# Loss as a shift of ordering and the one-half threshold for Wigner negativity

Linear loss of transmission $\eta$ into vacuum turns the Wigner function of a bosonic mode into a rescaled copy of the input's $s$-ordered distribution, with $s=1-1/\eta$. For $\eta\le 1/2$ the output Wigner function is non-negative for every input. A single quantum shows that $1/2$ cannot be replaced by a larger number.

### 1. At "the $s$-ordered distribution": which conventions?

The system is one mode with $[a,a^\dagger]=1$, number states $|n\rangle$ and a density operator $\rho$ of unit trace. Phase-space points are complex numbers $\alpha=\alpha_1+i\alpha_2$, with measure $d^2\alpha=d\alpha_1\,d\alpha_2$. Since the commutator of $a$ and $a^\dagger$ is a number, the Baker–Campbell–Hausdorff formula gives three forms of the displacement operator:

$$D(\xi)=e^{\xi a^\dagger-\xi^*a}=e^{-|\xi|^2/2}\,e^{\xi a^\dagger}e^{-\xi^*a}=e^{|\xi|^2/2}\,e^{-\xi^*a}e^{\xi a^\dagger}.\tag{1}$$

For real $s$, define the characteristic function and its Fourier transform by

$$\chi_s(\xi)=e^{s|\xi|^2/2}\,\mathrm{Tr}[\rho D(\xi)],\qquad W_s(\alpha)=\frac{1}{\pi^2}\int d^2\xi\;\chi_s(\xi)\,e^{\alpha\xi^*-\alpha^*\xi}.\tag{2}$$

By (1), $s=1$ means normal ordering, $s=0$ symmetric ordering and $s=-1$ antinormal ordering. The Wigner function is $W=W_0$, and we write $\chi=\chi_0$. The function $\chi$ determines the state through Weyl's inversion formula, $\rho=\pi^{-1}\int d^2\xi\,\chi(\xi)D(-\xi)$.

Because $D(\xi)^\dagger=D(-\xi)$, we have $\chi_s(\xi)^*=\chi_s(-\xi)$, so $W_s$ is real. Because $D$ is unitary, $|\chi|\le1$. For $s<0$ the integral in (2) therefore converges absolutely, and $W_s$ is bounded and continuous for every state. It is not identically zero, since $\chi_s(0)=1$. At $s=0$ the transform is understood in the square-integrable sense, which is allowed by the identity $\int d^2\xi\,|\chi|^2=\pi\,\mathrm{Tr}\rho^2$.

### 2. At "lowering $s$ smooths the distribution": with what kernel?

In real coordinates the exponent in (2) is $2i(\alpha_2\xi_1-\alpha_1\xi_2)$. The transform of a Gaussian thus splits into two integrals of the form $\int dv\,e^{-cv^2/2}e^{2iyv}=\sqrt{2\pi/c}\;e^{-2y^2/c}$. For $c>0$ their product gives

$$G_c(\alpha)\equiv\frac{1}{\pi^2}\int d^2\xi\;e^{-c|\xi|^2/2}\,e^{\alpha\xi^*-\alpha^*\xi}=\frac{2}{\pi c}\,e^{-2|\alpha|^2/c}.\tag{3}$$

This function is positive, has unit integral and has variance $c/4$ in each real coordinate. For the vacuum, the normally ordered form in (1) gives $\chi=e^{-|\xi|^2/2}$, so its Wigner function is $G_1$.

For $s<s'\le0$, definition (2) gives $\chi_s=\chi_{s'}\,e^{-(s'-s)|\xi|^2/2}$. The convolution theorem turns this product into

$$W_s(\alpha)=\int d^2\beta\;G_{s'-s}(\alpha-\beta)\,W_{s'}(\beta).\tag{4}$$

The kernel is positive. If the distribution is non-negative at one value of $s$, it is therefore non-negative at every lower value.

### 3. At "$s=-1$ is non-negative": why for every state?

The coherent states obey $a|\beta\rangle=\beta|\beta\rangle$ and resolve the identity as $\pi^{-1}\int d^2\beta\,|\beta\rangle\langle\beta|=1$. By the last form in (1), $\chi_{-1}=\mathrm{Tr}[\rho\,e^{-\xi^*a}e^{\xi a^\dagger}]$. Insert the resolution of the identity between the two exponentials. Then $a$ acts on $|\beta\rangle$ and $a^\dagger$ on $\langle\beta|$, and both become numbers:

$$\chi_{-1}(\xi)=\int d^2\beta\;\frac{\langle\beta|\rho|\beta\rangle}{\pi}\,e^{\xi\beta^*-\xi^*\beta}.$$

This is the inverse of the Fourier transform in (2). By uniqueness of the transform,

$$W_{-1}(\alpha)=Q(\alpha)\equiv\frac{\langle\alpha|\rho|\alpha\rangle}{\pi}\ge0.\tag{5}$$

The inequality holds because $\rho$ is a positive operator. The Husimi function $Q$ has integral $\mathrm{Tr}\rho=1$. With (4), it follows that $W_s\ge0$ for every state whenever $s\le-1$.

### 4. At "linear loss into vacuum": what is assumed?

The substitution $a\to\sqrt\eta\,a$ by itself would change the commutator from $1$ to $\eta$, so for $\eta<1$ no unitary transformation produces it. A second mode $b$, commuting with $a$ and $a^\dagger$, restores the commutator. The loss channel is defined by three premises.

1. Initially $b$ is in its vacuum and is uncorrelated with $a$.
2. The two modes interact through $U=\exp[\theta(a^\dagger b-ab^\dagger)]$, with $\cos\theta=\sqrt\eta$, $\sin\theta=\sqrt{1-\eta}$ and $0<\eta\le1$.
3. Afterwards $b$ is traced out, with no selection on a measurement of it.

Together they say

$$\rho_{\rm out}=\mathrm{Tr}_b\big[U(\rho_{\rm in}\otimes|0\rangle\langle0|)U^\dagger\big].$$

Write $K=a^\dagger b-ab^\dagger$ for the generator. Its commutators are $[a,K]=b$ and $[b,K]=-a$. Hence $a(\theta)=U^\dagger aU$ and $b(\theta)=U^\dagger bU$ obey $da/d\theta=b$ and $db/d\theta=-a$, with the solution

$$U^\dagger aU=\sqrt\eta\;a+\sqrt{1-\eta}\;b.\tag{6}$$

The commutator of this operator with its adjoint is $\eta+(1-\eta)=1$. With $b$ in vacuum, the mean amplitude of the mode is multiplied by $\sqrt\eta$ and its mean number of quanta by $\eta$. Thus $\eta$ is the transmission of energy.

### 5. At "trace out the environment": how is the trace done?

The expectation of an operator of mode $a$ in $\rho_{\rm out}$ equals its expectation in the joint state after the interaction. Cyclicity of the trace moves $U$ onto that operator. For the displacement operator, (6) gives

$$U^\dagger D_a(\xi)\,U=D_a(\sqrt\eta\,\xi)\;D_b(\sqrt{1-\eta}\,\xi),$$

where the exponential splits because the operators of the two modes commute. By premise 1 the expectation of this product factorises. The factor belonging to $b$ is the vacuum characteristic function at the argument $\sqrt{1-\eta}\,\xi$, so

$$\chi^{\rm out}(\xi)=\chi^{\rm in}(\sqrt\eta\,\xi)\;e^{-(1-\eta)|\xi|^2/2}.\tag{7}$$

Apply (7) twice, first with $\eta_1$ and then with $\eta_2$. The argument is scaled by $\sqrt{\eta_1\eta_2}$, and the coefficients in the exponent add to $(1-\eta_1)\eta_2+(1-\eta_2)=1-\eta_1\eta_2$. Two successive losses are therefore one loss of transmission $\eta_1\eta_2$.

### 6. At "loss shifts the ordering": where do $s$ and the prefactor come from?

The Gaussian in (7) has the form of the ordering factor in (2), but it must first be written in the argument of $\chi^{\rm in}$. Put $\zeta=\sqrt\eta\,\xi$. Then

$$e^{-(1-\eta)|\xi|^2/2}=e^{s|\zeta|^2/2},\qquad s=-\frac{1-\eta}{\eta},$$

and (7) becomes $\chi^{\rm out}(\xi)=\chi^{\rm in}_s(\zeta)$.

Now change variables in the Fourier integral. Both real coordinates are scaled, so $d^2\xi=d^2\zeta/\eta$. The exponent $\alpha\xi^*-\alpha^*\xi$ keeps its form with $\zeta$ in place of $\xi$ and $\alpha/\sqrt\eta$ in place of $\alpha$. The result is

$$\boxed{\,W^{\rm out}(\alpha)=\frac1\eta\,W^{\rm in}_s\!\left(\frac{\alpha}{\sqrt\eta}\right),\qquad s=1-\frac1\eta\,}\tag{8}$$

The prefactor $1/\eta$ compensates the contraction of areas by $\eta$ and so preserves the normalisation. For $\eta<1$ the parameter $s$ is negative, and by comment 1 the right side is a bounded continuous function for every input.

The same steps work for an output distribution of ordering $s'\le0$. Multiplying (7) by $e^{s'|\xi|^2/2}$ gives $\eta s=s'-(1-\eta)$, that is, $1-s=(1-s')/\eta$. Loss thus stretches the distance from normal ordering by the factor $1/\eta$.

### 7. At "non-negative for $\eta\le1/2$": why one half?

The condition $s\le-1$ reads $1/\eta\ge2$. Equations (5) and (8) therefore give

$$\boxed{\,W^{\rm out}(\alpha)\ge0\quad\text{for every input and every }\alpha,\ \text{if }\eta\le\tfrac12\,}\tag{9}$$

At $\eta=1/2$ the output Wigner function is the rescaled Husimi function of the input, $W^{\rm out}(\alpha)=2Q^{\rm in}(\sqrt2\,\alpha)$. For $\eta<1/2$, use (4) with $s'=-1$, for which $s'-s=1/\eta-2$:

$$W^{\rm out}(\alpha)=\frac1\eta\int d^2\beta\;G_{1/\eta-2}\!\left(\frac{\alpha}{\sqrt\eta}-\beta\right)Q^{\rm in}(\beta).$$

This is strictly positive, being the average of a positive function over a probability density.

The value $1/2$ comes from a comparison of two widths. Going from $W$ to $Q$ takes a convolution with $G_1$, the Wigner function of the vacuum. Loss mixes in vacuum with weight $1-\eta$ and keeps the input with weight $\eta$, which on the scale of the input is a convolution with $G_{(1-\eta)/\eta}$. The second kernel is at least as wide as the first when the lost fraction is at least as large as the kept fraction.

### 8. At "for one quantum": the distribution in full

We have $e^{-\xi^*a}|1\rangle=|1\rangle-\xi^*|0\rangle$ and $\langle1|e^{\xi a^\dagger}=\langle1|+\xi\langle0|$. The normally ordered form in (1) then gives, for the input $|1\rangle$,

$$\chi_s(\xi)=(1-|\xi|^2)\,e^{-c|\xi|^2/2},\qquad c=1-s.$$

Under the integral in (3), a factor $|\xi|^2$ is produced by $-2\,\partial/\partial c$. The transform is therefore $G_c+2\,\partial G_c/\partial c$, or

$$W_s(\alpha)=\frac{2}{\pi c}\left(1-\frac2c+\frac{4|\alpha|^2}{c^2}\right)e^{-2|\alpha|^2/c}.\tag{10}$$

Equation (8) calls for $c=1/\eta$, the argument $\alpha/\sqrt\eta$ and the prefactor $1/\eta$. With these,

$$W^{\rm out}(\alpha)=\frac2\pi\left(1-2\eta+4\eta|\alpha|^2\right)e^{-2|\alpha|^2},\qquad W^{\rm out}(0)=\frac2\pi\,(1-2\eta).\tag{11}$$

The state vector gives the same result. Since $U$ leaves the joint vacuum unchanged, $U|1,0\rangle=\sqrt\eta\,|1,0\rangle-\sqrt{1-\eta}\,|0,1\rangle$, where the second label refers to $b$. Tracing out $b$ leaves

$$\rho_{\rm out}=\eta\,|1\rangle\langle1|+(1-\eta)\,|0\rangle\langle0|.\tag{12}$$

Weighting (10) at $c=1$ by $\eta$, and $G_1$ by $1-\eta$, reproduces (11).

The bracket in (11) is smallest at the origin, so the sign there decides whether any negative region exists. For $\eta>1/2$ that region is the disc $|\alpha|^2<(2\eta-1)/(4\eta)$. Define the negative volume $V$ as minus the integral of $W^{\rm out}$ over the negative region. With $u=2|\alpha|^2$ the edge of the disc lies at $u_0=1-1/(2\eta)$, and

$$V=-\int_0^{u_0}du\,(1-2\eta+2\eta u)\,e^{-u}=\Big[(1+2\eta u)\,e^{-u}\Big]_0^{u_0}=2\eta\,e^{1/(2\eta)-1}-1.\tag{13}$$

As $\eta$ falls to $1/2$, the ratio $V/(2\eta-1)^2$ tends to $1/2$. The negative volume thus vanishes quadratically, while the value at the origin passes through zero linearly. For $\eta\le1/2$, $V=0$.

### 9. At "the factor $1-2\eta$": what becomes of it for other inputs?

Let $p_n=\langle n|\rho_{\rm in}|n\rangle$ and $\eta<1$. At $\alpha=0$ the integral (2) averages over the phase of $\xi$. This removes the off-diagonal elements $\langle m|D(\xi)|n\rangle$, which depend on that phase through $e^{i(m-n)\arg\xi}$. Expanding the normally ordered form in (1) gives the diagonal elements, with $x=|\xi|^2$ and the Laguerre polynomials $L_n$:

$$\langle n|D(\xi)|n\rangle=e^{-x/2}L_n(x),\qquad L_n(x)=\sum_{k=0}^n\binom nk\frac{(-x)^k}{k!}.$$

These elements are bounded by one and $s<0$, so dominated convergence allows the sum over $n$ to be integrated term by term. Each power of $x$ contributes $\int_0^\infty dx\,e^{-x/(2\eta)}x^k/k!=(2\eta)^{k+1}$, and the binomial theorem sums these contributions:

$$W^{\rm out}(0)=\frac{1}{\pi\eta}\sum_np_n\int_0^\infty dx\,e^{-x/(2\eta)}L_n(x)=\frac2\pi\sum_np_n\,(1-2\eta)^n.$$

Each input quantum thus supplies one factor $1-2\eta$. Every number state with odd $n$ is negative at the origin for $\eta>1/2$, and for all of them the sign changes at the same transmission.

### 10. At "the threshold is sharp": for which inputs?

Equation (11) is negative at the origin for every $\eta>1/2$, so the range in (9) cannot be enlarged.

A wider class of inputs keeps its negativity down to the same point. Suppose that $Q^{\rm in}(\alpha_0)=0$ at some $\alpha_0$, and take $1/2<\eta<1$, so that $-1<s<0$. Equation (4) gives

$$0=Q^{\rm in}(\alpha_0)=\int d^2\beta\;G_{s+1}(\alpha_0-\beta)\,W^{\rm in}_s(\beta).$$

The kernel is strictly positive, and $W_s^{\rm in}$ is continuous and not identically zero. If it were non-negative, the integral would be positive. Hence $W_s^{\rm in}$ is negative somewhere, and by (8) so is $W^{\rm out}$. Every input with $p_0=0$ belongs to this class, because $Q^{\rm in}(0)=p_0/\pi$.

Other inputs can lose their negativity sooner. By (12), the mixture $p|1\rangle\langle1|+(1-p)|0\rangle\langle0|$ is a single quantum after a loss of transmission $p$. Transmissions multiply, so its output is (11) with $p\eta$ in place of $\eta$. For $p>1/2$ its negativity ends at $\eta=1/(2p)$.

### 11. At "non-negative": is the output then a mixture of coherent states?

In a mixture of coherent states with probability density $P(\beta)$, the normally ordered moments are $\langle a^\dagger a\rangle=\int d^2\beta\,P|\beta|^2$ and $\langle a^{\dagger2}a^2\rangle=\int d^2\beta\,P|\beta|^4$. The variance of $|\beta|^2$ is non-negative, so such a mixture obeys $\langle a^{\dagger2}a^2\rangle\ge\langle a^\dagger a\rangle^2$.

The state (12) has $\langle a^{\dagger2}a^2\rangle=0$ and $\langle a^\dagger a\rangle=\eta$, and it violates this inequality for every $\eta>0$. For $0<\eta\le1/2$ it therefore has a non-negative Wigner function without being a mixture of coherent states.

### 12. At "$\eta=e^{-\gamma t}$": which rate is $\gamma$?

For continuous damping we take as premise the Lindblad equation of a harmonic mode of angular frequency $\omega$, coupled at a constant rate $\gamma$ to a bath at temperature $T$:

$$\frac{d\rho}{dt}=\gamma(\bar n+1)\,\mathcal L[a]\rho+\gamma\bar n\,\mathcal L[a^\dagger]\rho,\qquad \bar n=\frac{1}{e^{\hbar\omega/k_BT}-1}.\tag{14}$$

Here $\mathcal L[A]\rho=A\rho A^\dagger-\tfrac12(A^\dagger A\rho+\rho A^\dagger A)$, and the initial state has a finite mean number of quanta. The equation is written in the frame rotating at $\omega$. Returning to the fixed frame rotates $W$ rigidly about the origin and leaves its negative volume unchanged.

Multiply (14) by $D(\xi)$ and take the trace, treating $\xi$ and $\xi^*$ as independent variables. Equation (1) yields $[a,D]=\xi D$ and $[a^\dagger,D]=\xi^*D$. Differentiating its normally ordered form yields $a^\dagger D=(\partial_\xi+\xi^*/2)D$ and $Da=-(\partial_{\xi^*}+\xi/2)D$. With $\Lambda=\xi\partial_\xi+\xi^*\partial_{\xi^*}$, the two terms of (14), moved onto $D$, become

$$\tfrac12\big(a^\dagger[D,a]+[a^\dagger,D]\,a\big)=-\tfrac12\big(\Lambda+|\xi|^2\big)D,$$

$$\tfrac12\big(a\,[D,a^\dagger]+[a,D]\,a^\dagger\big)=\tfrac12\big(\Lambda-|\xi|^2\big)D.$$

Adding them with the weights $\gamma(\bar n+1)$ and $\gamma\bar n$ gives

$$\partial_t\chi=-\frac\gamma2\,\Lambda\chi-\gamma\left(\bar n+\tfrac12\right)|\xi|^2\chi.$$

Follow the path $\xi(\tau)=\xi\,e^{-\gamma(t-\tau)/2}$ from $\tau=0$ to $\tau=t$. Along it the term in $\Lambda$ is absorbed into the total derivative, and $d\chi/d\tau=-\gamma(\bar n+\tfrac12)|\xi|^2e^{-\gamma(t-\tau)}\chi$. Integration gives

$$\chi(\xi,t)=\chi(\sqrt\eta\,\xi,0)\;e^{-(2\bar n+1)(1-\eta)|\xi|^2/2},\qquad\eta=e^{-\gamma t}.\tag{15}$$

At $\bar n=0$ this is (7). Since $\chi$ determines the state, damping into a bath at zero temperature is the loss channel of comment 4. The energy above the ground state decays at the rate $\gamma$, and the amplitude at $\gamma/2$. Setting $e^{-\gamma t}=1/2$ gives

$$\boxed{\,t_0=\frac{\ln2}{\gamma}\,}\tag{16}$$

From $t_0$ onward the Wigner function is non-negative for every such initial state. For one quantum, $W(0,t)=(2/\pi)(1-2e^{-\gamma t})$ vanishes at $t_0$.

### 13. At "into vacuum": what changes in a warm bath?

In (15) the coefficient $1-\eta$ of (7) is multiplied by $2\bar n+1$. The steps of comment 6 again give $W^{\rm out}(\alpha)=\eta^{-1}W_s^{\rm in}(\alpha/\sqrt\eta)$, now with $s=-(2\bar n+1)(1-\eta)/\eta$. The condition $s\le-1$ becomes $\eta\le\eta_T$, or $t\ge t_T$, where

$$\eta_T=\frac{2\bar n+1}{2\bar n+2},\qquad t_T=\frac1\gamma\ln\frac{2\bar n+2}{2\bar n+1}.\tag{17}$$

The argument of the logarithm is $1+1/(2\bar n+1)$, so at fixed $\gamma$ the time $t_T$ decreases as $\bar n$ grows.

For one quantum, put $\sigma=1+2\bar n(1-\eta)$, so that $c=1-s=\sigma/\eta$. Equation (10) then gives

$$W^{\rm out}(0)=\frac{2}{\pi}\,\frac{\sigma-2\eta}{\sigma^2}.\tag{18}$$

This is negative for $\eta>\eta_T$ and zero at $\eta_T$, so the threshold (17) is sharp as well.

### 14. At "one phonon in a LiNbO₃ acoustic resonator": the numbers

Model the resonator as a single harmonic acoustic mode that obeys (14) and is in the one-phonon state $|1\rangle$ at $t=0$. Take an assumed frequency $\omega/2\pi$ of 2 GHz and an assumed energy decay time $1/\gamma$ of 1000 ns, the same at both bath temperatures considered. The results belong to this model and are not properties of lithium niobate.

With the bath at zero temperature, (16) gives $t_0$ = 693 ns. At that moment the state (12) is an equal mixture of one phonon and none. Its Wigner function is $(4/\pi)|\alpha|^2e^{-2|\alpha|^2}$, which touches zero at the origin.

With the bath at $T$ = 0.05 K, the thermal occupation is $\bar n$ = 0.172. Equation (17) gives $\eta_T$ = 0.573 and $t_T$ = 556 ns, which is 80.3 percent of $t_0$.

How does the negativity of the phonon fade in each bath? The plot shows $W(0)$ against time, from (11) at zero temperature and from (18) at 0.05 K, with $\omega/2\pi$ = 2 GHz and $1/\gamma$ = 1000 ns held fixed. Both curves start at $-2/\pi$ and pass through zero with a finite slope, the warm one first, at $t_T$, and the cold one at $t_0$.

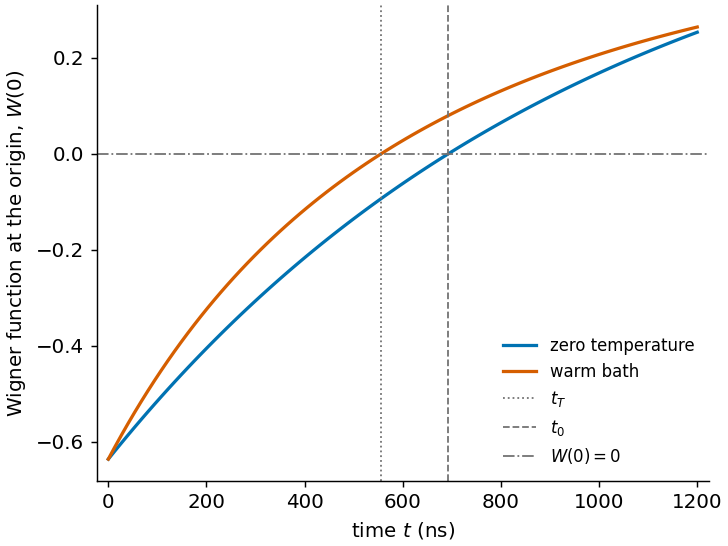

The table follows the decay, using (11) and (13) for the bath at zero temperature and (18) for the warm bath.

| $t$ (ns) | $\eta$ | $W(0)$, zero temperature | $V$, zero temperature | $W(0)$, warm bath |
|---|---|---|---|---|
| 0 | 1 | -0.637 | 0.2131 | -0.637 |
| 200 | 0.819 | -0.406 | 0.1094 | -0.324 |
| 400 | 0.670 | -0.217 | 0.0398 | -0.117 |
| 600 | 0.549 | -0.062 | 0.0042 | 0.027 |
| 1000 | 0.368 | 0.168 | 0 | 0.207 |

The time 600 ns lies between $t_T$ and $t_0$: the Wigner function is still negative at the origin in the cold bath, and is already non-negative everywhere in the warm one. By (9) and (17), no other initial state of this model mode keeps a negative region beyond 693 ns at zero temperature, or beyond 556 ns at 0.05 K.